## Worked problem: cable length and generator–plasma stability

**Problem.** A generator at 27.12 MHz drives a model O₂ plasma through a lossless cable and a fixed, lossless match. Reflection coefficients refer to the cable's real characteristic impedance, and the time factor is $e^{j\omega t}$. The assumed data are:

| Quantity | Value |
|---|---|
| Cable velocity factor, $v/c$ | 0.66 |
| Generator reflection, $\Gamma_g$ | magnitude 0.7, phase 10° |
| Match-input sensitivity, $\Gamma'=d\Gamma/d\ln n$ | magnitude 1.2, phase 15° |
| Plasma energy-loss time, $\tau$ | 20 µs |

The match is perfect ($\Gamma=0$) at the operating density $n_0$. The generator is linear, with a source wave $b_s$ of fixed amplitude and frequency. The plasma's stored energy $W$ and its loss power $W/\tau$ are both proportional to $n$, with $\tau$ constant. Density changes are slow compared with the response of the generator, cable and match.

(a) Derive the stability criterion.
(b) Compare a half-wave with a quarter-wave cable.
(c) Find the unstable range of lengths around the half-wave choice.

**Solution.**

**(a)** Let $a$ be the wave leaving the generator, normalised so that $|a|^2$ is its power. The wave returning through a cable of length $\ell$ and phase constant $\beta$ is $\Gamma e^{-2j\beta\ell}a$. At the generator,

$$a=b_s+\Gamma_g\Gamma e^{-2j\beta\ell}a
\quad\Rightarrow\quad
a=\frac{b_s}{1-\Gamma_g\Gamma e^{-2j\beta\ell}} .$$

The power reaching the plasma is therefore

$$P=\frac{|b_s|^2(1-|\Gamma|^2)}{|1-\Gamma_g\Gamma e^{-2j\beta\ell}|^2}.$$

Put $x=\ln(n/n_0)$, so that $\Gamma=\Gamma'x$ to first order. With $P_0=|b_s|^2$,

$$\frac{P}{P_0}=1+Kx+O(x^2),\qquad
K=2\,\mathrm{Re}\!\left[\Gamma_g e^{-2j\beta\ell}\Gamma'\right].$$

The energy balance is $dW/dt=P-W/\tau$, with $W=W_0e^x$ and $P_0=W_0/\tau$. Division by $W$ gives

$$\tau\frac{dx}{dt}=\frac{P}{P_0}e^{-x}-1=(K-1)x+O(x^2).$$

Small perturbations vary as $e^{(K-1)t/\tau}$ and decay if

$$\boxed{2\,\mathrm{Re}\!\left[\Gamma_g e^{-2j\beta\ell}\frac{d\Gamma}{d\ln n}\right]<1}.$$

**(b)** The cable wavelength is $\lambda=v/f=$ 7.30 m. Write $A=2|\Gamma_g||\Gamma'|=$ 1.68 and $\theta=\arg\Gamma_g+\arg\Gamma'=$ 25°. Then

$$K=A\cos(\theta-2\beta\ell),\qquad \beta=2\pi/\lambda .$$

The factor $e^{-2j\beta\ell}$ is $+1$ for $\ell=\lambda/2$ and $-1$ for $\ell=\lambda/4$, so the two choices give opposite signs of $K$.

| Cable | $\ell$ (m) | $K$ | Result | Time constant (µs) |
|---|---|---|---|---|
| Half-wave | 3.65 | 1.52 | unstable | 38.3 (growth) |
| Quarter-wave | 1.82 | −1.52 | stable | 7.93 (decay) |

The time constants are $\tau/|K-1|$. The quarter-wave cable is the stable choice for this model.

**(c)** Instability requires $\cos(2\beta\ell-\theta)>1/A$. Since $A>1$, the interval containing the half-wave length has the end points

$$\ell_\pm=\frac{\lambda}{2}+\frac{\lambda}{4\pi}\left[\theta\pm\arccos\frac1A\right],$$

with angles in radians. Hence $\ell_-=$ 3.36 m and $\ell_+=$ 4.44 m. Lengths strictly between these values are unstable. The interval repeats every $\lambda/2=$ 3.65 m, because that change of length leaves $e^{-2j\beta\ell}$ unchanged.

$K$ is plotted against the cable length $\ell$, with $\lambda=$ 7.30 m, $A=$ 1.68 and $\theta=$ 25° held fixed. The curve lies above the stability limit $K=1$ between $\ell_-$ and $\ell_+$. The half-wave length falls inside this unstable interval, nearer its lower end, while the quarter-wave length lies well below the limit, close to the minimum of $K$.

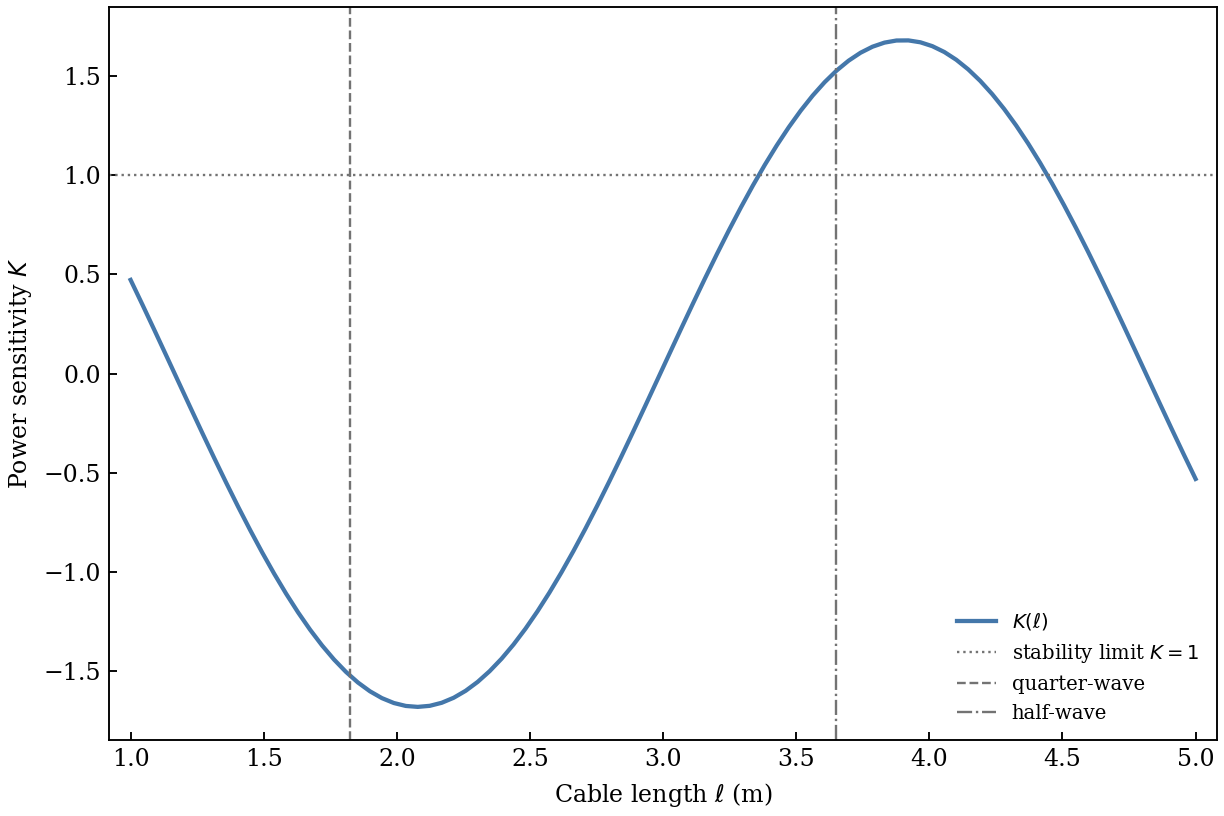

